## Rigid rotation behind the numbering of a Loomis-Wood series

Let a linear molecule absorb in a band whose lines form a P and an R branch, and let the line positions be the data, without intensities. Two statements hold for such a band if both levels rotate rigidly. Subtracting a quadratic trial polynomial turns the series into a parabola, and moving the running index by an integer leaves the quality of the fit unchanged while it changes the fitted constants. The assumption examined here is the rigidity. Centrifugal distortion does not lift the ambiguity, but it can make a rigid fit select the wrong numbering.

### Where the assumption enters

All energies are in wavenumbers. One prime marks the upper level and two primes the lower one. With the distortion constant $D$ the rotational term is

$$F(J)=BJ(J+1)-DJ^2(J+1)^2 .$$

The running index is $m=J''+1$ in the R branch and $m=-J''$ in the P branch. In both branches $J'(J'+1)=m(m+1)$ and $J''(J''+1)=m(m-1)$. No transition belongs to $m=0$, so the series has a gap there.

Rigidity means $D'=D''=0$. The line positions are then

$$\nu(m)=\nu_0+(B'+B'')m+\Delta\,m^2,\qquad \Delta=B'-B'' .$$

In a Loomis-Wood diagram the row is an index $k$ and the abscissa is the distance of a line from a trial position $t(k)=t_0+t_1k+t_2k^2$. Let the assigned index $k$ differ from the true one by an integer $n$, with $m=k+n$. The series traces the curve

$$\nu(k+n)-t(k)=\left[\nu(n)-t_0\right]+\left[B'+B''+2n\Delta-t_1\right]k+\left[\Delta-t_2\right]k^2 .$$

This is a parabola for every $n$. A fit that reads $k$ as the true index returns the constants, marked by a tilde,

$$\tilde\nu_0=\nu_0+n(B'+B'')+n^2\Delta,\qquad \tilde B'=B'+n\Delta,\qquad \tilde B''=B''+n\Delta .$$

The difference $\tilde B'-\tilde B''=\Delta$ does not depend on $n$. Knowledge of $\Delta$ therefore gives no information on the numbering of a rigid series. Knowledge of $B''$ does, because its fitted value moves by $\Delta$ per step.

### The series with distortion

With both distortion constants kept, the positions are

$$\nu(m)=\nu_0+(B'+B'')m+(\Delta-\delta)m^2-2\Sigma m^3-\delta m^4,$$

where $\Sigma=D'+D''$ and $\delta=D'-D''$. The five coefficients determine the five constants: the quartic one gives $\delta$, the cubic one $\Sigma$, the quadratic one then $\Delta$, the linear one $B'+B''$, and the constant one $\nu_0$.

The shifted function $\nu(k+n)$ is again a quartic polynomial, now in $k$. Hence it can be written in the same form with new constants. Comparing coefficients gives $\tilde\nu_0=\nu(n)$ and

$$\tilde D'=D'+n\delta,\qquad \tilde D''=D''+n\delta,$$

$$\tilde B'=B'+n(\Delta-\delta)-3\Sigma n(n+1)-\delta n^2(2n+3),$$

$$\tilde B''=B''+n(\Delta-\delta)-3\Sigma n(n-1)-\delta n^2(2n-3).$$

So the ambiguity survives the loss of rigidity, provided that all five constants are free. The apparent origin lies on the line with true index $n$.

The argument extends to any finite order. Let a term in $F$ be $a_i[J(J+1)]^i$. Its contribution to the series is

$$a_i'm^i(m+1)^i-a_i''m^i(m-1)^i=(a_i'-a_i'')m^{2i}+i(a_i'+a_i'')m^{2i-1}+\dots,$$

where the dots stand for lower powers. Starting from the highest $i$, the coefficients of the two leading powers fix $a_i'$ and $a_i''$, and the contribution can be subtracted before the next lower $i$ is treated. A polynomial of degree $2p$ thus corresponds to one set of constants up to order $p$, and a shift of the index leads from one such set to another.

### The first correction for equal distortion constants

Now set $D'=D''=D$. Then $\delta=0$ and $\Sigma=2D$, and the series becomes

$$\nu(m)=\nu_0+(B'+B'')m+\Delta m^2-4Dm^3 .$$

The trace in the diagram acquires the cubic term $-4Dm^3$. The constants for a numbering shifted by $n$ are

$$\tilde\nu_0=\nu_0+n(B'+B'')+n^2\Delta-4Dn^3,\qquad \tilde D=D,$$

$$\tilde B'=B'+n\Delta-6Dn(n+1),\qquad \tilde B''=B''+n\Delta-6Dn(n-1).$$

The difference of the rotational constants now depends on the numbering: $\tilde B'-\tilde B''=\Delta-6\Sigma n$. Its independence of $n$ in the rigid case was a consequence of rigidity.

For $n=1$ the correction to $\tilde B''$ vanishes, and $\tilde B''=B'$. The reason lies in the combination differences. Lines with a common upper level give

$$R(J-1)-P(J+1)=F''(J+1)-F''(J-1).$$

The two lines on the left have $m=J$ and $m=-(J+1)$. If the index is off by $n=1$, the lines used in their place have $m=J+1$ and $m=-J$. These are $R(J)$ and $P(J)$, which share their lower level, and their difference is $F'(J+1)-F'(J-1)$. The supposed lower-state differences are then upper-state differences.

### A rigid fit to a distorted series

A second correction arises if the data contain distortion but the fitted polynomial is still quadratic. Let the fit use the lines $m=\pm1,\dots,\pm M$ with equal weights. Over this symmetric set the odd function $m^3$ has no overlap with $1$ or $m^2$. Its least-squares approximation by a quadratic polynomial is therefore $gm$, with

$$g=\frac{\sum_{m=1}^{M}m^4}{\sum_{m=1}^{M}m^2}=\frac{3M^2+3M-1}{5}.$$

The fitted linear coefficient is $B'+B''-4Dg$, and the quadratic one remains $\Delta$. A shift of the index turns a quadratic polynomial into a quadratic polynomial. The best fit to the same lines under a shifted numbering is hence the shifted best fit. It yields, with a hat for the result of the rigid fit,

$$\hat B''_n=B''+n\Delta-2Dg .$$

The residuals are $-4D(m^3-gm)$ for every $n$. They reveal that a cubic term is missing, but they do not distinguish one numbering from another.

Suppose that $B''$ is known independently and that the numbering is chosen to bring $\hat B''_n$ closest to it. The choice minimises $|n\Delta-2Dg|$, so it selects the integer nearest to $2Dg/\Delta$. The correct value $n=0$ is lost when $2Dg>|\Delta|/2$. Setting the two sides equal gives the limiting range

$$M_*=\frac12\left[-1+\sqrt{1+\frac43\left(1+\frac{5|\Delta|}{4D}\right)}\right].$$

A longer series thus leads to the wrong numbering, although it contains more lines. The bias grows with $g$, while the step $|\Delta|$ between neighbouring numberings stays fixed.

### Size in a model of diacetylene

Consider a model of diacetylene in the gas of a hydrocarbon deposition plasma. A cold band starts from the ground level, and a hot band starts from a singly excited bending level. The bands overlap so that lines of each fill the central gap of the other. The molecule is treated as a linear rotor without local perturbations.

The parameters are assumed:

- lower constant of the cold band, $B''$ = 0.15 cm$^{-1}$
- decrease on excitation, $B''-B'$ = 2 × 10⁻⁴ cm$^{-1}$, so that $\Delta$ is negative
- common distortion constant, $D$ = 1.5 × 10⁻⁸ cm$^{-1}$
- uncertainty of one line position, 5 × 10⁻⁴ cm$^{-1}$

The cold series is given up to $M$ = 80. The table lists the changes of the fitted constants for five numberings, all in cm$^{-1}$. The cubic fit includes $D$, and the quadratic fit is rigid.

| $n$ | $\tilde\nu_0-\nu_0$, cubic fit | $\tilde B''-B''$, cubic fit | $\hat B''_n-B''$, quadratic fit |
|---:|---:|---:|---:|
| −2 | −0.6004 | 3.995 × 10⁻⁴ | 2.83 × 10⁻⁴ |
| −1 | −0.3000 | 1.998 × 10⁻⁴ | 8.34 × 10⁻⁵ |
| 0 | 0 | 0 | −1.17 × 10⁻⁴ |
| 1 | 0.2996 | −2.000 × 10⁻⁴ | −3.17 × 10⁻⁴ |
| 2 | 0.5988 | −4.002 × 10⁻⁴ | −5.17 × 10⁻⁴ |

In the cubic fit, distortion changes the shift of $B''$ for $n=-1$ by $-6Dn(n-1)$, which is −1.80 × 10⁻⁷ cm$^{-1}$. Relative to the rigid shift this is 0.090 percent in magnitude. The rule that $B''$ moves by $n\Delta$ is thus accurate to this fraction for $n=-1$, if the fit contains the cubic term.

In the quadratic fit the correction is $-2Dg$ = −1.17 × 10⁻⁴ cm$^{-1}$, or 58.3 percent of a numbering step in magnitude. This exceeds half a step. The entry for $n=-1$ is smaller in magnitude than the entry for $n=0$, so comparison with the true $B''$ selects a numbering that is wrong by one. The apparent origin is then displaced by −0.300 cm$^{-1}$, as follows from the shifted quadratic polynomial. The limiting range is $M_*$ = 74.0.

The deviation $|\hat B''_n-B''|$ of the rigid fit is plotted against the range $M$ for the correct numbering and for $n=-1$, with $B''-B'$ = 2 × 10⁻⁴ cm$^{-1}$ and $D$ = 1.5 × 10⁻⁸ cm$^{-1}$ held fixed. It grows with $M$ for $n=0$ and falls for $n=-1$. The curves cross at $M_*$, and beyond it the wrong numbering lies closer to the true $B''$.

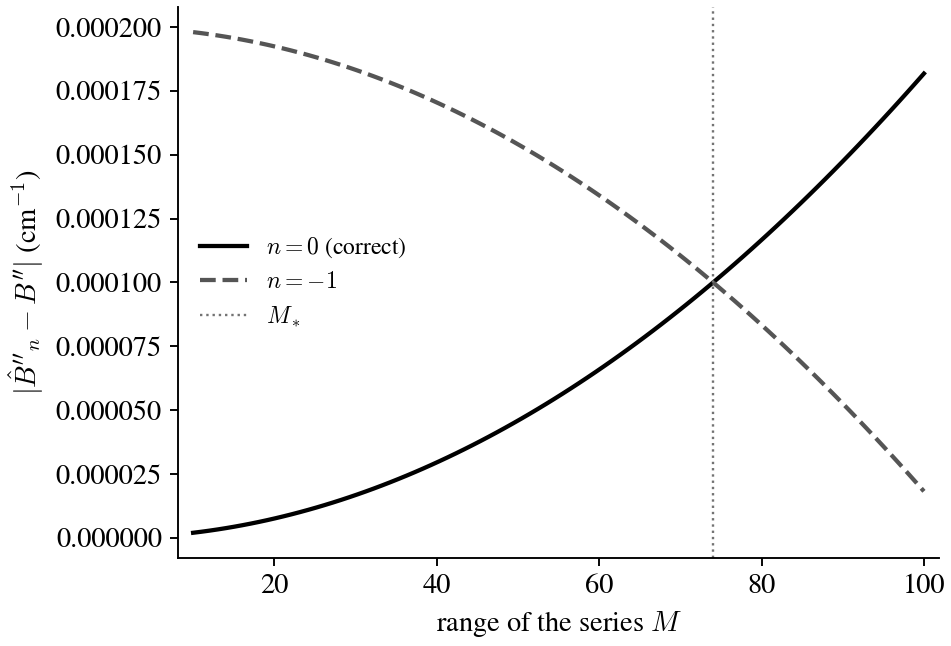

The cubic term itself has the magnitude 0.0307 cm$^{-1}$ at the ends of the series. The quadratic fit absorbs part of it in the linear coefficient and leaves 0.0121 cm$^{-1}$ there. This remainder exceeds the uncertainty of a line, so the need for a cubic term is visible in the trace. Adding that term removes the bias $-2Dg$ from the comparison.

### Combination differences and the hot band

The bias can also be avoided without a polynomial fit. For a numbering shifted by $n$, the apparent lower-state combination difference deviates from the true one by

$$\nu(J+n)-\nu(-J-1+n)-\left[F''(J+1)-F''(J-1)\right]=4\left(J+\tfrac12\right)\left[n\Delta-6Dn(n-1)\right].$$

The deviation vanishes for $n=0$ at every $J$, whatever the value of $D$. For $n=-1$ and $J=M-1$ it is 0.0635 cm$^{-1}$ in the model, which exceeds the line uncertainty. Known differences of the ground level therefore reject the numbering that the rigid fit selected. The distortion part of this deviation has the magnitude 5.72 × 10⁻⁵ cm$^{-1}$, which is below the uncertainty of one line.

This test presupposes that the lower level has been identified. In the hot band, let both levels have one quantum of vibrational angular momentum, $l=1$. With $X=J(J+1)$ and the $l$-doubling constant $q$, each parity component has the energy

$$B(X-l^2)-D(X-l^2)^2\pm\tfrac12qX=\text{const}+\left(B+2Dl^2\pm\tfrac12q\right)X-DX^2 .$$

The P and R lines connect components of the same $e$ or $f$ label. Each component series thus obeys the formulas above with effective rotational constants.

Assume for one hot component a lower effective constant that exceeds the ground-level value by 2 × 10⁻⁴ cm$^{-1}$, with the same $\Delta$ and $D$ as in the cold band. The effective upper constant of the hot component then equals $B''$ of the ground level. If its series is numbered with $n=1$, its apparent lower-state differences are its upper-state differences. They agree with those of the ground level at every $J$. A hot series with a wrong numbering passes for a cold series with a correct one, and distortion does not separate the two, since its correction vanishes for $n=1$.

Two further pieces of information separate them. The first is the gap. Since $J\ge1$ in both levels of the hot band, its true series lacks $m=-1,0,1$, whereas a cold series lacks $m=0$. This distinction requires that the lines filling the gap be assigned to the other band. The second is a set of combination differences known for the hot lower level itself. Against these, the numbering $n=1$ deviates by $4(J+\tfrac12)\Delta$, which is −0.0636 cm$^{-1}$ at $J=M-1$ if the hot series has the same range.